**Student:** I want soot-free oxide from a metal-organic at 900 K and 1 kPa. Isn't one oxygen atom per carbon atom enough?

**Lecturer:** Test that in the smallest model holding four formation reactions: ideal gases H₂, CO, CO₂, H₂O and CH₄ in equilibrium with graphite, at carbon activity $a_C=1$. Take $p_0$ = 100 kPa, $\Pi=P/p_0$, $u=(p_{\mathrm{O_2}}/p_0)^{1/2}$ and $h=p_{\mathrm{H_2}}/p_0$. Mass action fixes the pressures; the constants are assumed model values for this temperature.

| Reaction | Product's $p/p_0$ | Assumed constant |
|---|---|---|
| C + ½O₂ → CO | $K_1u$ | 1 × 10¹¹ |
| C + O₂ → CO₂ | $K_2u^2$ | 1 × 10²³ |
| H₂ + ½O₂ → H₂O | $K_3uh$ | 3 × 10¹¹ |
| C + 2H₂ → CH₄ | $K_4h^2$ | 0.3 |

The five pressures add up to $P$:

$$K_4h^2+(1+K_3u)h+K_1u+K_2u^2=\Pi .$$

**Student:** One equation, two unknowns.

**Lecturer:** Hence a curve, the soot boundary. With $B=1+K_3u$ and $D=\Pi-K_1u-K_2u^2$,

$$h(u)=\frac{2D}{B+\sqrt{B^2+4K_4D}},$$

which is positive for

$$0\le u<u_m=\frac{2\Pi}{K_1+\sqrt{K_1^2+4K_2\Pi}}.$$

Here $u_m$ = 9.16 × 10⁻¹⁴. Counting atoms gives C:H:O $=N_C:N_H:N_O$, with

$$N_C=K_1u+K_2u^2+K_4h^2,$$

$$N_H=2Bh+4K_4h^2=2(D+K_4h^2),$$

$$N_O=K_1u+2K_2u^2+K_3uh.$$

**Student:** But you assumed graphite. How does that tell me when there is none?

**Lecturer:** Along the curve,

$$\frac{dh}{du}=-\frac{K_1+2K_2u+K_3h}{B+2K_4h}<0,$$

so

$$\frac{N_O}{N_H}=\frac{(K_1+2K_2u)/h+K_3}{(2+4K_4h)/u+2K_3}$$

rises steadily from zero to infinity. Graphite removes neither oxygen nor hydrogen, so the feed's O:H selects one boundary point. A feed with more carbon than that point deposits the excess. A feed with less would need a negative amount of graphite, so it deposits none.

**Student:** Then give me numbers.

**Lecturer:** Take a model precursor M(OC₂H₅)₄ whose metal all becomes inert MO₂, and add $y$ molecules of O₂ per precursor molecule. The remainder has C:H:O $=8:20:(2+2y)$.

Solving $N_H/N_C=5/2$ numerically gives $u$ = 4.26 × 10⁻¹⁴ and $h$ = 0.00548. The gas is then 42.6% CO, 54.8% H₂, 1.82% CO₂, 0.700% H₂O and 0.0900% CH₄. Its O:C ratio is 1.055, so the threshold is $y$ = 3.22.

**Student:** My rule gave $y=3$. Why is that too little?

**Lecturer:** Because $N_O-N_C=K_2u^2+K_3uh-K_4h^2$. At this point CO₂ and H₂O bind more extra oxygen than methane saves.

The plot below shows how much carbon the gas can hold per precursor molecule, $20N_C/N_H$ on the soot boundary, against $y$ at 900 K and 1 kPa. Your rule, $2+2y$, lies above the boundary throughout this range and reaches the feed's 8 carbon atoms at $y=3$, whereas the boundary gets there only at $y$ = 3.22. To the left of that threshold, the gap between the feed's line and the boundary is deposited as soot.

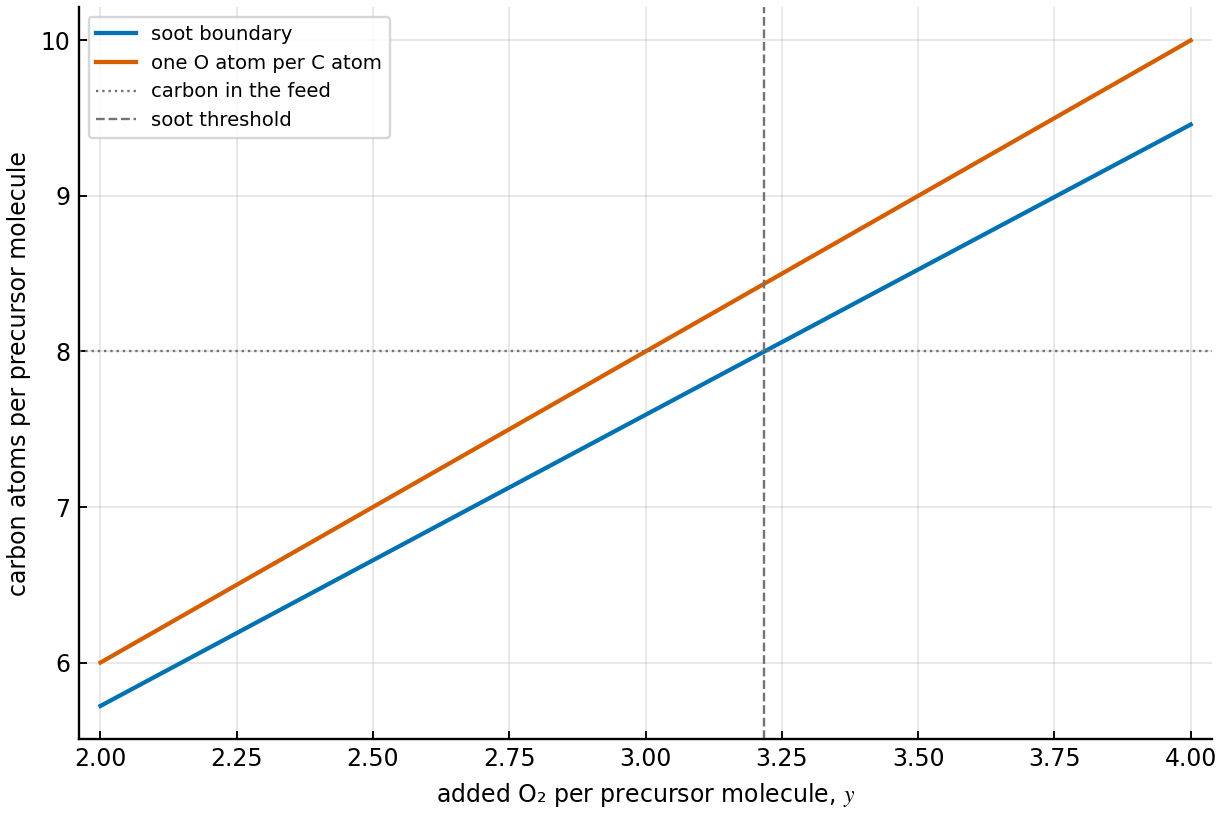

**Student:** And could still more oxygen bring soot back?

**Lecturer:** No. $N_H$ falls with $u$. Since $h\le\Pi$, the slope formula gives

$$\frac{dN_C}{du}\ge(K_1+2K_2u)\left[1-2K_4\Pi\left(1+\frac{K_3\Pi}{K_1}\right)\right],$$

and the bracket is 0.994, which is positive. More oxygen therefore selects a point holding more carbon per hydrogen.

**Student:** Your pressure sum omits O₂ itself, and every other molecule.

**Lecturer:** In general, each ideal species $\mathrm{C}_c\mathrm{H}_m\mathrm{O}_n$ has $p/p_0=Ku^nh^{m/2}$ at $a_C=1$, where $K$ is its formation constant from graphite, H₂ and O₂. The boundary is

$$\sum_iK_i\,u^{n_i}h^{m_i/2}=\Pi .$$

The left side increases with $h$, so each $u$ has at most one positive root, and that root fixes C:H:O. Our quadratic is this sum over five species. Counting O₂ as a sixth replaces $K_2$ by $K_2+1$ in the pressure sum and in $N_O$; its mole fraction stays below $u_m^2/\Pi$ = 8.4 × 10⁻²⁵. The equation remains quadratic in $h$ as long as every species has zero, two or four hydrogen atoms.